## Appendix: Torsional stiffness of a tall, narrow ⟨110⟩ hinge

**Model and conventions.** A linear-elastic cubic crystal is oriented as a gallium arsenide hinge with $x=[110]$ along the bar, $y=[1\bar10]$ and $z=[001]$. Piezoelectric coupling is excluded. The section is $|y|\le w/2$, $|z|\le t/2$, with $w=$ 2 µm, $t=$ 10 µm and length $L=$ 100 µm. The twist rate $\alpha$ is uniform, the sides are traction-free and the ends are free to warp.

A shear $\gamma_{xy}$ amounts to strains $\pm\gamma_{xy}/2$ along the in-plane cube axes, so its energy density is $(C_{11}-C_{12})\gamma_{xy}^2/4$. Hence

$$G_{xy}=\frac{C_{11}-C_{12}}{2},\qquad G_{xz}=C_{44}.$$

The assumed constants $C_{11}=$ 120 GPa, $C_{12}=$ 54 GPa and $C_{44}=$ 60 GPa give $G_{xy}=$ 33 GPa and $G_{xz}=$ 60 GPa.

### Wrong attempt: the result below is incorrect

Rescaling the width to $w'=w\sqrt{G_{xz}/G_{xy}}$ gives the torque per twist rate

$$D=G_{xy}\sqrt{\frac{G_{xy}}{G_{xz}}}\;J(w',t).$$

For $J$, take the polar moment of area:

$$J(w',t)=\frac{w't\,(w'^2+t^2)}{12}\quad\text{(wrong)}.$$

Then

$$D_{\text{wrong}}=\frac{wt\,(G_{xz}w^2+G_{xy}t^2)}{12},$$

and the hinge stiffness is $D_{\text{wrong}}/L=$ 5.90 × 10⁻⁸ N m/rad (wrong).

### Symptom

$D_{\text{wrong}}$ is the torque per twist rate of a section that rotates without warping, for which $\tau_{xy}=-G_{xy}\alpha z$ and $\tau_{xz}=G_{xz}\alpha y$. This leaves a traction on the free faces $y=\pm w/2$. For a total twist of 0.01 rad its magnitude reaches 16.5 MPa at the edges $z=\pm t/2$, where it must vanish.

### Faulty line

The error is the line that equates $J$ with the polar moment. The rescaling is sound, as the derivation below shows.

### Mended derivation

Let the section warp:

$$u_x=\alpha\psi(y,z),\quad u_y=-\alpha xz,\quad u_z=\alpha xy.$$

The stresses are

$$\tau_{xy}=G_{xy}\alpha(\psi_y-z),\qquad \tau_{xz}=G_{xz}\alpha(\psi_z+y).$$

Equilibrium is satisfied by $\tau_{xy}=\alpha\varphi_z$, $\tau_{xz}=-\alpha\varphi_y$. Eliminating $\psi$ gives

$$\frac{\varphi_{yy}}{G_{xz}}+\frac{\varphi_{zz}}{G_{xy}}=-2,$$

with $\varphi=0$ on the boundary, because the sides are traction-free. Integrating the torque by parts,

$$D=\int(-y\varphi_y-z\varphi_z)\,dy\,dz=2\int\varphi\,dy\,dz.$$

Set $\eta=y\sqrt{G_{xz}/G_{xy}}$ and $\varphi=G_{xy}\Phi$. Then $\Phi_{\eta\eta}+\Phi_{zz}=-2$ on a $w'\times t$ rectangle. With $J=2\int\Phi\,d\eta\,dz$ and $dy=\sqrt{G_{xy}/G_{xz}}\,d\eta$, the rescaled formula for $D$ follows.

To find $J$, write $\Phi=w'^2/4-\eta^2$ minus a harmonic function that cancels this parabola at $z=\pm t/2$. The parabola's cosine coefficients are $8w'^2\sin(n\pi/2)/(n\pi)^3$ for odd $n$, so

$$\Phi=\frac{w'^2}{4}-\eta^2-\sum_{n\ \text{odd}}\frac{8w'^2\sin(n\pi/2)}{(n\pi)^3}\cos\frac{n\pi\eta}{w'}\,\frac{\cosh(n\pi z/w')}{\cosh(n\pi t/2w')},$$

where $n$ runs over positive odd integers. Integration gives

$$J(w',t)=\frac{w'^3t}{3}-\frac{64\,w'^4}{\pi^5}\sum_{n\ \text{odd}}\frac{1}{n^5}\tanh\frac{n\pi t}{2w'}.$$

### Size of the error

Here $w'=$ 2.70 µm, and the correct stiffness is $D/L=$ 1.33 × 10⁻⁸ N m/rad. The polar moment overstates the model hinge's stiffness by a factor of 4.44.

The plot below shows the correct stiffness and the wrong polar-moment result against the thickness $t$, with $w=$ 2 µm, $L=$ 100 µm and the elastic constants held fixed. The two curves come closest near $t=w'$, where the rescaled section is square, but do not meet. Towards taller sections the polar-moment curve climbs more steeply, so the error grows.

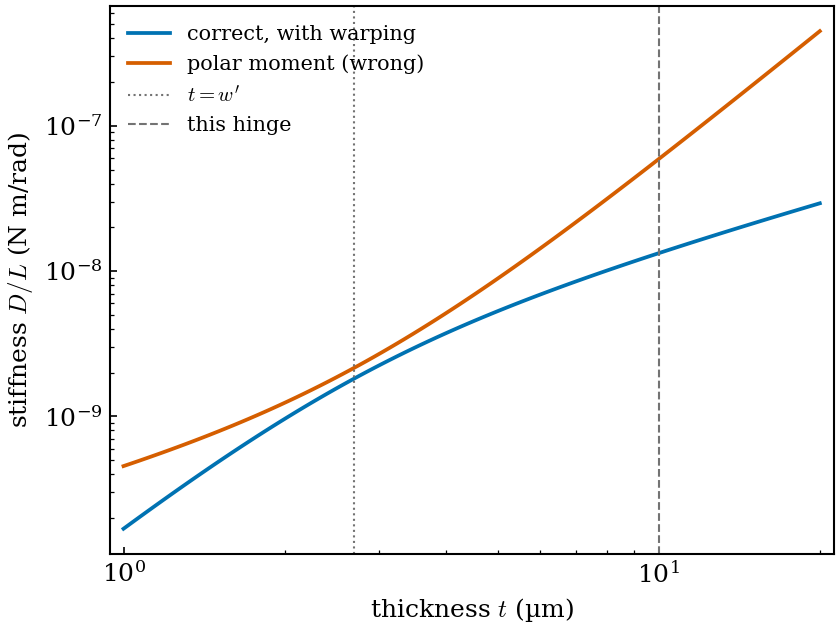

